\textbf{Lecturer.} Here is the problem. An electron drifts through a Ge detector crystal held at $T=0.05\,\mathrm{K}$. The field has raised its kinetic energy to $E=1\,\mathrm{meV}$ above the band edge. Find

(a) the energy above which it can emit an acoustic phonon;

(b) the largest phonon wave number and phonon energy it can emit;

(c) the emission rate $W$ for a lattice at zero temperature;

(d) the rate $1/\tau_m$ at which emission removes forward momentum, and the field that replaces this momentum;

(e) a bound on the error made by setting $T=0$ in (c).

The elastic constants are $C_{11}=129\,\mathrm{GPa}$, $C_{12}=48\,\mathrm{GPa}$ and $C_{44}=67\,\mathrm{GPa}$ (compiled values, R{\aa}sander 2015). The remaining parameters are assumed: mass density $\rho=5300\,\mathrm{kg\,m^{-3}}$, effective mass $m=0.2\,m_e$ and deformation potential $\Xi=10\,\mathrm{eV}$. The results therefore belong to this model of the crystal.

The model has one spherical parabolic valley, empty final states, and unscreened coupling to longitudinal phonons with $\omega=sq$. Scattering is treated to first order, and the field does not act during a collision.

\textbf{Student.} You gave three elastic constants, but the model has one sound speed $s$.

\textbf{Lecturer.} We average. For a displacement along the propagation direction $\hat n$, the projected stiffness is
\begin{equation}
c(\hat n)=C_{11}\sum_i n_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2 .
\end{equation}
Over the sphere, $\langle n_i^4\rangle=1/5$ and $\langle n_i^2n_j^2\rangle=1/15$ for $i\neq j$. Each sum has three terms, so
\begin{equation}
c_l=\frac{3C_{11}+2C_{12}+4C_{44}}{5}=150\,\mathrm{GPa},\qquad
s=\sqrt{\frac{c_l}{\rho}}=5.32\,\mathrm{km\,s^{-1}} .
\end{equation}
We take this $s$ as the sound speed of the isotropic model.

\textbf{Student.} Then I can finish quickly. Acoustic phonons obey equipartition, $N\approx k_BT/\hbar\omega$, so the rate is proportional to $T$. At this temperature there is hardly any scattering.

\textbf{Lecturer.} Keep that claim; we will put a number on it. First, which phonons take part? Let the electron go from $\mathbf k$ to $\mathbf k-\mathbf q$, with $\theta$ the angle between $\mathbf k$ and $\mathbf q$. Energy conservation reads
\begin{equation}
\frac{\hbar^2}{2m}\left(2kq\cos\theta-q^2\right)=\hbar sq .
\end{equation}
Dividing by $\hbar^2kq/m$ gives
\begin{equation}
\cos\theta=\frac{q}{2k}+\frac{ms}{\hbar k}.
\label{cone}
\end{equation}

\textbf{Student.} The cosine cannot exceed one, so $q$ has a ceiling.

\textbf{Lecturer.} Yes, and a positive $q$ must fit below it:
\begin{equation}
0<q\le q_{\max}=2k-\frac{2ms}{\hbar},\qquad
v=\frac{\hbar k}{m}>s,\qquad E>\frac{ms^2}{2}.
\end{equation}
For part (a),
\begin{equation}
\frac{ms^2}{2}=\frac{(0.2\,m_e)(5.32\,\mathrm{km\,s^{-1}})^2}{2}
=0.0161\,\mathrm{meV}.
\end{equation}

\textbf{Student.} But $k_BT$ is $0.00431\,\mathrm{meV}$, below that threshold. So the electron should not emit at all.

\textbf{Lecturer.} The threshold concerns the electron's energy, and $k_BT$ here describes the lattice. The field has lifted our electron above the threshold. Its speed and wave number are
\begin{equation}
v=\sqrt{\frac{2E}{m}}=41.9\,\mathrm{km\,s^{-1}},\qquad
k=\frac{mv}{\hbar}=0.0725\,\mathrm{nm^{-1}} .
\end{equation}
With $ms/\hbar=0.00920\,\mathrm{nm^{-1}}$, part (b) becomes
\begin{equation}
q_{\max}=2(0.0725-0.00920)\,\mathrm{nm^{-1}}
=0.127\,\mathrm{nm^{-1}},
\end{equation}
\begin{equation}
\hbar\omega_{\max}=\hbar sq_{\max}
=\sqrt{8ms^2E}-2ms^2=0.443\,\mathrm{meV}.
\label{wmax}
\end{equation}

\textbf{Student.} Fine. Those are the allowed phonons. What makes the electron emit one if the lattice is cold?

\textbf{Lecturer.} The coupling is $\Xi\,\nabla\cdot\mathbf u$. In a volume $V$, the displacement of each mode carries the amplitude $\sqrt{\hbar/(2\rho V\omega)}$, and the divergence supplies a factor $q$. With $\omega=sq$, the squared matrix element for emission is
\begin{equation}
|M|^2=\frac{\Xi^2\hbar q}{2\rho Vs}(N+1),\qquad
N=\frac{1}{e^{\hbar\omega/k_BT}-1}.
\end{equation}
At $T=0$ the occupation $N$ vanishes and the 1 remains. That term is spontaneous emission. Your equipartition formula discards it.

\textbf{Student.} Show me the rate, then, with every factor.

\textbf{Lecturer.} We use Fermi's golden rule and replace the sum over $\mathbf q$ by $V/(2\pi)^3$ times an integral. The azimuth gives $2\pi$:
\begin{equation}
W=\frac{2\pi}{\hbar}\,\frac{\Xi^2\hbar}{2\rho s}\,\frac{1}{4\pi^2}
\int dq\,q^3\int_{-1}^{1}d(\cos\theta)\,
\delta\!\left(\frac{\hbar^2kq}{m}\cos\theta-\frac{\hbar^2q^2}{2m}-\hbar sq\right).
\end{equation}
The argument of the delta function changes with $\cos\theta$ at the rate $\hbar^2kq/m$. The inner integral is therefore $m/(\hbar^2kq)$ for $0<q<q_{\max}$, and zero for larger $q$. Hence
\begin{equation}
W=\frac{\Xi^2m}{4\pi\rho s\hbar^2k}\int_0^{q_{\max}}q^2\,dq
=\frac{\Xi^2m}{12\pi\rho s\hbar^2k}\left(2k-\frac{2ms}{\hbar}\right)^3 .
\label{rate}
\end{equation}
Now part (c), with units:
\begin{equation}
W=\frac{(10\,\mathrm{eV})^2(0.2\,m_e)(0.127\,\mathrm{nm^{-1}})^3}
{12\pi(5300\,\mathrm{kg\,m^{-3}})(5.32\,\mathrm{km\,s^{-1}})\hbar^2(0.0725\,\mathrm{nm^{-1}})}
=1.10\,\mathrm{ns^{-1}} .
\end{equation}
The units reduce to $\mathrm{s^{-1}}$: the numerator has $\mathrm{J^2\,kg\,m^{-3}}$ and the denominator has $\mathrm{kg\,m^{-3}\,J^2\,s}$.

\textbf{Student.} And my equipartition rate?

\textbf{Lecturer.} Take $v\gg s$, so that $q$ runs up to $2k$, and replace both $N+1$ for emission and $N$ for absorption by $k_BT/(\hbar sq)$. The two processes then contribute equally:
\begin{equation}
W_{\mathrm{eq}}=2\,\frac{\Xi^2m}{4\pi\rho s\hbar^2k}
\int_0^{2k}q^2\,\frac{k_BT}{\hbar sq}\,dq
=\frac{\Xi^2mk\,k_BT}{\pi\rho s^2\hbar^3}
=0.0423\,\mathrm{ns^{-1}} .
\end{equation}
This is smaller than $W$ by a factor of $26.1$.

\textbf{Student.} So when would I have been allowed to use it?

\textbf{Lecturer.} When $k_BT$ far exceeds the energy of every phonon that takes part. For absorption, $\mathbf k\to\mathbf k+\mathbf q$, and the same algebra gives $\cos\theta=ms/(\hbar k)-q/(2k)$. The cosine must stay above $-1$, so $q\le2k+2ms/\hbar$. Both processes are covered if
\begin{equation}
k_BT\gg\sqrt{8ms^2E}+2ms^2 ,
\end{equation}
which becomes $k_BT\gg\sqrt{8ms^2E}$ for $v\gg s$. Here $\sqrt{8ms^2E}/k_B=5.89\,\mathrm{K}$, and the crystal is at $0.05\,\mathrm{K}$.

The plot below compares your $W_{\mathrm{eq}}$ with the total rate of emission and absorption, calculated with the full $N$, as the lattice temperature varies at fixed $E=1\,\mathrm{meV}$. At the warm end the two curves run together. On cooling, equipartition keeps falling in proportion to $T$, while the full rate levels off at the spontaneous rate $W$.

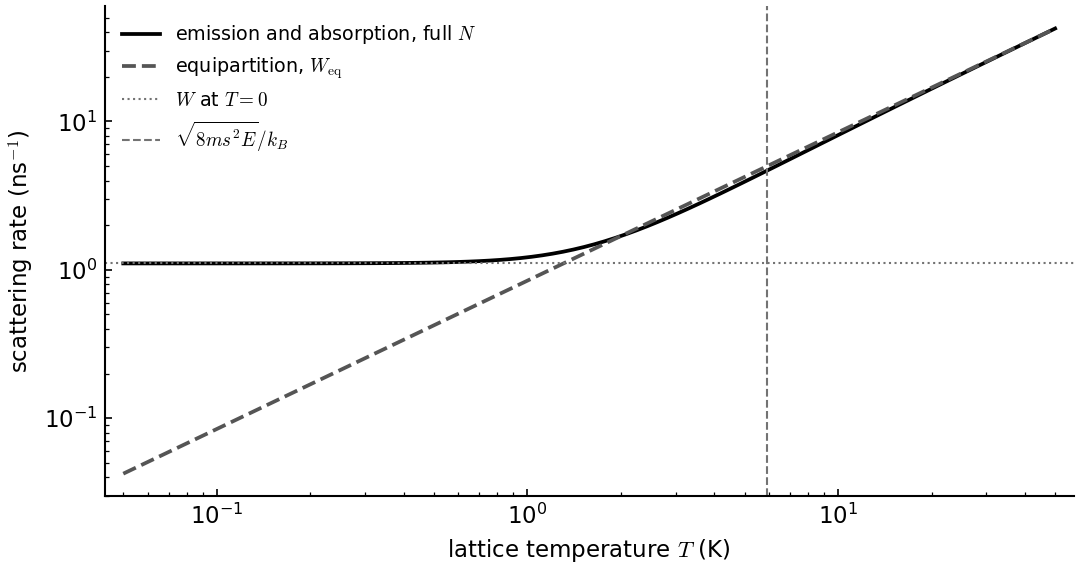

\textbf{Student.} I concede equipartition. But your cubic bracket looks fussy. The electron moves at $7.88$ times the speed of sound. Why not drop $s$ from the bracket?

\textbf{Lecturer.} Let us see what that costs. Since $ms/(\hbar k)=s/v$, equation (\ref{rate}) can be written
\begin{equation}
W=W_\infty\left(1-\frac sv\right)^3,\qquad
W_\infty=\frac{2\Xi^2mk^2}{3\pi\rho s\hbar^2}
=\frac{4\Xi^2m^2E}{3\pi\rho s\hbar^4}.
\end{equation}
For $v\gg s$ the rate tends to $W_\infty$, which is linear in $E$. For our electron $W_\infty=1.66\,\mathrm{ns^{-1}}$, while the factor $(1-s/v)^3$ is $0.665$. The cube magnifies a modest $s/v$, so we keep the bracket.

\textbf{Student.} For part (d) I would just set $1/\tau_m=W$. Each emission is one collision.

\textbf{Lecturer.} Collisions differ in how much forward momentum they remove. One emission removes $\hbar q\cos\theta$ along $\mathbf k$, which is the fraction $q\cos\theta/k$ of the initial momentum. We define $1/\tau_m$ as the emission rate weighted with this fraction. Equation (\ref{rate}) shows that $q$ is distributed with weight $q^2$. Using (\ref{cone}),
\begin{equation}
\frac{1}{\tau_mW}=
\frac{\displaystyle\int_0^{q_{\max}}q^2
\left(\frac{q^2}{2k^2}+\frac{ms\,q}{\hbar k^2}\right)dq}
{\displaystyle\int_0^{q_{\max}}q^2\,dq}
=\frac{3q_{\max}^2}{10k^2}+\frac{3ms\,q_{\max}}{4\hbar k^2}.
\end{equation}
Insert $q_{\max}=2k(1-s/v)$:
\begin{equation}
\frac{1}{\tau_m}=\frac{3}{10}\left(1-\frac sv\right)\left(4+\frac sv\right)W .
\end{equation}

\textbf{Student.} For $s/v\to0$ that is $(6/5)W$. More than one full momentum lost per collision? That sounds impossible.

\textbf{Lecturer.} It would be impossible if the electron could at most stop. But it can turn back. When $q\cos\theta>k$, the final forward component $k-q\cos\theta$ is negative, and the lost fraction exceeds one. The weight $q^2$ favours large $q$, and the average in that limit comes out as $6/5$. At our speed the ratio is $1.08$, so
\begin{equation}
\frac1{\tau_m}=1.08\times1.10\,\mathrm{ns^{-1}}
=1.19\,\mathrm{ns^{-1}} .
\end{equation}
For electrons that all move with this $\mathbf k$, emission removes forward momentum at the mean rate $\hbar k/\tau_m$ per electron. A force $e\mathcal E$ along $\mathbf k$ replaces it if
\begin{equation}
\mathcal E=\frac{\hbar k}{e\tau_m}=57.0\,\mathrm{V\,m^{-1}} .
\end{equation}

\textbf{Student.} Is that the field in the detector?

\textbf{Lecturer.} It is the field that balances momentum at this one $\mathbf k$. A steady drift state would need the whole distribution of electrons, and the problem does not supply it.

\textbf{Student.} One last objection. The crystal is cold, but its temperature is not zero. You dropped $N$ even for phonons with $\hbar\omega\ll k_BT$, where $N$ is large.

\textbf{Lecturer.} A fair point, and it is part (e). Long-wave phonons do have large $N$, but the weight $q^2$ suppresses them. Stimulated emission and absorption each add an integral of $q^2N$. Both integrals have the prefactor of (\ref{rate}), because the delta function gives the same $m/(\hbar^2kq)$ in each case. Extending the upper limit to infinity can only increase them:
\begin{equation}
\int_0^\infty\frac{q^2\,dq}{e^{\hbar sq/k_BT}-1}
=2\zeta(3)\left(\frac{k_BT}{\hbar s}\right)^3 .
\end{equation}
The spontaneous term has $q_{\max}^3/3$. With two thermal processes, the relative change of the total scattering rate obeys
\begin{equation}
\frac{\Delta W}{W}<12\,\zeta(3)\left(\frac{k_BT}{\hbar\omega_{\max}}\right)^3 .
\end{equation}
Here $\hbar\omega_{\max}/k_BT=103$, and the bound is $13.2$ parts in a million.

\textbf{Student.} So the cold lattice leaves the electron one way to scatter in this model, apart from that small correction: it makes its own phonons.

\textbf{Lecturer.} And it can do so while $v>s$. The answers are: (a) $0.0161\,\mathrm{meV}$; (b) $0.127\,\mathrm{nm^{-1}}$ and $0.443\,\mathrm{meV}$; (c) $1.10\,\mathrm{ns^{-1}}$; (d) $1.19\,\mathrm{ns^{-1}}$ and $57.0\,\mathrm{V\,m^{-1}}$; (e) less than $13.2$ parts in a million.